ENERGY RETAINED BY A NEUTRAL BEAM FORMED BY GRAZING REFLECTION

1. Premises and conventions

- A singly charged ion of mass M₁ starts at rest, falls through the source voltage V and reaches a plate with kinetic energy E = eV, where e is the elementary charge.
- The angle α is measured from the surface, not from its normal. Reflection is specular: the particle leaves at the same angle α.
- The ion is neutralised at the plate. By premise, electron capture leaves the mass and the kinetic energy unchanged, and the neutral reaches the etched surface without further loss.
- Reflection consists of k elastic collisions, each with a fresh plate atom of mass M₂, free and at rest.
- All deflections lie in one plane and turn the particle the same way. They add up to the total deflection T.
- Mass ratio: r = M₁/M₂. Angles in formulas are in radians.
- Removal requires a neutral energy E′ above a threshold E_th.

Geometry: the incoming path points down by α, the outgoing path up by α. Hence T = 2α. Putting α in place of T would make the loss four times too small.

2. The result

One collision. Let the lab deflection be θ and let x = p′/p be the ratio of final to initial projectile momentum. Momentum conservation gives the recoil momentum q of the plate atom:

q² = p²(1 + x² − 2x cos θ)

Energy conservation, divided by p²/(2M₁):

1 = x² + r(1 + x² − 2x cos θ)

This is a quadratic in x. The glancing branch, with x → 1 as θ → 0, is

x = [r cos θ + √(1 − r² sin² θ)]/(1 + r), for r sin θ ≤ 1.

Expanding in θ:

x = 1 − rθ²/2 + O(θ⁴)
x² = 1 − rθ² + O(θ⁴)

The retained energy fraction in one collision is x². The loss has a direct reading: to leading order the plate atom receives the sideways momentum pθ, hence the energy p²θ²/(2M₂) = rθ²E.

k collisions. The retained fractions multiply. To leading order the losses add:

E′/E = 1 − r Σθᵢ²

For fixed Σθᵢ = T,

Σθᵢ² = T²/k + Σ(θᵢ − T/k)²

Equal shares remove the last sum, so they give the smallest leading-order loss:

E′/E = 1 − λ, with λ = rT²/k = 4rα²/k.

Source voltage. Setting E′ = E_th gives the voltage that must be exceeded:

V_min = (E_th/e)/(1 − λ)

The part of V_min that pays for the reflection is

U = V_min − E_th/e = (E_th/e) λ/(1 − λ)

To first order in λ, U is proportional to λ. A factor on the loss is then the same factor on U.

3. Base case

Ar⁺ (39.95 amu) meets a tungsten plate (183.84 amu) at α = 10°. Assumed model parameters: k = 4 equal collisions and a removal threshold E_th = 50 eV.

- Mass ratio: r = 0.217
- Total deflection: T = 20°, or 0.349 rad
- Loss: λ = 0.662 %
- Retained: E′/E = 99.34 %
- Voltage to exceed: V_min = 50.33 V

4. Question

One condition of the base case is changed at a time, and all others are held. Predict the sign and size of the effect on the lost fraction λ and on V_min.

(a) The surface angle rises from 10° to 15°.
(b) The tungsten plate is replaced by silicon (28.085 amu).
(c) Ar⁺ is replaced by Xe⁺ (131.29 amu).
(d) The same total deflection is spread over 8 equal collisions.
(e) There are still 4 collisions, but one of them takes half of T and the other three share the rest equally.
(f) The source voltage is doubled from 51 V.
(g) The threshold rises from 50 eV to 60 eV.

Then decide which of the changes (a) to (e) and (g) a source fixed at 51 V can accommodate.

5. Answers

(a) Steeper incidence

Reasoning: a larger α means a larger sideways momentum change in every collision. Recoil energy goes as the square of that momentum. The angle grows by 3/2, so the loss grows by (3/2)² = 9/4. The neutral keeps less energy and V_min rises.

Calculation: λ goes from 0.662 % to 1.49 %. V_min goes from 50.33 V to 50.76 V.

(b) Lighter plate atoms

Reasoning: the deflection fixes the momentum handed over to leading order, whatever the plate atom. A lighter atom carries that momentum with more energy, since the energy is q²/(2M₂). The loss grows by the inverse ratio of the plate masses, M(W)/M(Si) = 6.55. V_min rises.

Calculation: now r = 1.42, which is above 1. The glancing branch still exists, because r sin θ = 0.12 is below 1 for the deflection θ = T/k. The loss becomes λ = 4.33 % and V_min = 52.26 V.

(c) Heavier ion

Reasoning: at equal energy E the heavier ion carries more momentum, p² = 2M₁E. Turning it through the same angle gives the plate atoms more momentum, and the recoil energy rises in proportion to M₁. The loss grows by M(Xe)/M(Ar) = 3.29. V_min rises. The threshold is held at its assumed value, so this is the response of the reflection step alone.

Calculation: λ = 2.18 % and V_min = 51.11 V.

(d) More, gentler collisions

Reasoning: with twice as many collisions each deflection is halved. Each collision then costs a quarter as much, and there are twice as many of them. The total loss is halved. The neutral keeps more energy and V_min falls.

Calculation: λ falls from 0.662 % to 0.331 %. V_min falls from 50.33 V to 50.17 V.

(e) Unequal shares

Reasoning: the cost is quadratic in the deflection. What the hard collision adds exceeds what the three softer ones save, so the loss rises although T and k are unchanged. The shares are 1/2, 1/6, 1/6 and 1/6. Their squares sum to 1/4 + 3/36 = 1/3, against 1/4 for equal shares. The loss grows by 4/3.

Calculation: λ = rT²/3 = 0.883 % and V_min = 50.45 V. The form λ = rT²/k does not apply here; the sum r Σθᵢ² does.

(f) Doubled source voltage

Reasoning: E does not appear in λ. With α, k and the masses held, the retained fraction is unchanged. The energy lost, λeV, doubles, and so does the energy E′ of the neutral. V_min depends only on λ and E_th, and neither contains V, so it does not move.

Calculation: λ stays at 0.662 %. The energy left in the plate rises from 0.338 eV to 0.675 eV per particle. The neutral energy rises from 50.66 eV to 101.3 eV.

(g) Higher threshold

Reasoning: the threshold belongs to the etched surface and does not enter the collisions at the plate. The fraction λ is unchanged. V_min is proportional to E_th, so it rises by 6/5, and its part U rises by the same factor.

Calculation: V_min goes from 50.33 V to 60.40 V.

6. Check against the full collision formula

The leading-order loss is compared with 1 − Πxᵢ², where each xᵢ comes from the full glancing branch of section 2.

Case: leading order; full formula
Base: 0.662 %; 0.659 %
(a) Steeper incidence: 1.49 %; 1.48 %
(b) Silicon plate: 4.33 %; 4.25 %
(c) Xe⁺: 2.18 %; 2.15 %
(d) More collisions: 0.331 %; 0.330 %
(e) Unequal shares: 0.883 %; 0.877 %

Changes (f) and (g) leave the loss at its base value.

7. Decision for a source fixed at 51 V

Compare the source voltage with each V_min:

- Sufficient: base case, (a), (d), (e).
- Insufficient: (b), (c), (g).

The source leaves a permitted loss of

λ_max = 1 − E_th/(eV) = 1.96 %

Solving λ = 4rα²/k for the angle gives the largest permitted surface angle:

α_max = √(kλ_max/(4r))

For Ar⁺ on tungsten with the assumed k and E_th, α_max = 17.2°. This lies above both 10° and 15°, in line with the base case and (a).

For Ar⁺ on silicon with the same k and E_th, α_max = 6.73°. This lies below 10°, in line with (b). The silicon plate can therefore serve at this voltage if it is tilted to a smaller surface angle than α_max, with k held.

Solving λ = 4rα²/k for the largest permitted angle amounts to finding where each loss curve meets λ_max, plotted here for Ar⁺ with k = 4, E_th = 50 eV and a source voltage of 51 V. The silicon curve reaches the permitted loss at 6.73°, the tungsten curve only at 17.2°.

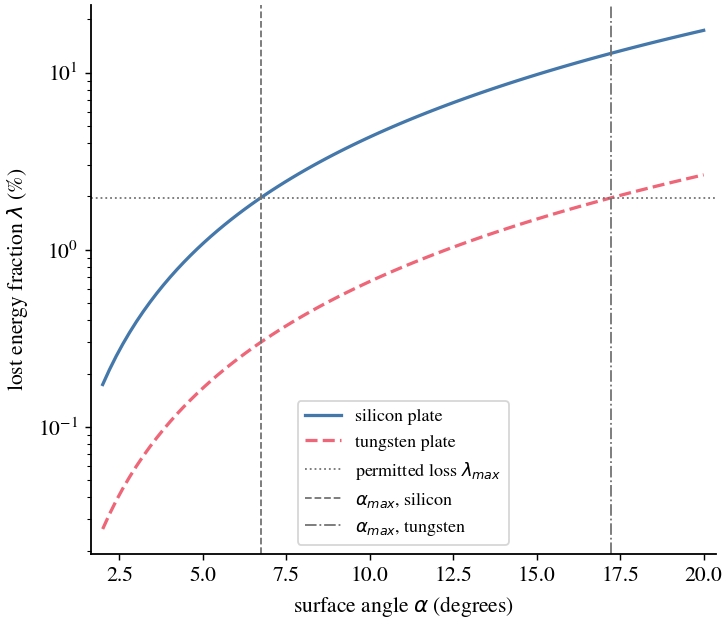

8. Summary of the response

Within the premises of section 1 and to leading order in T:

- λ ∝ M₁: a heavier ion loses more.
- λ ∝ 1/M₂: a heavier plate atom takes less.
- λ ∝ α²: a steeper approach costs quadratically.
- λ ∝ 1/k for equal shares: spreading the deflection saves energy.
- λ is independent of V and E_th.
- V_min ∝ E_th at fixed λ, and V_min rises with λ.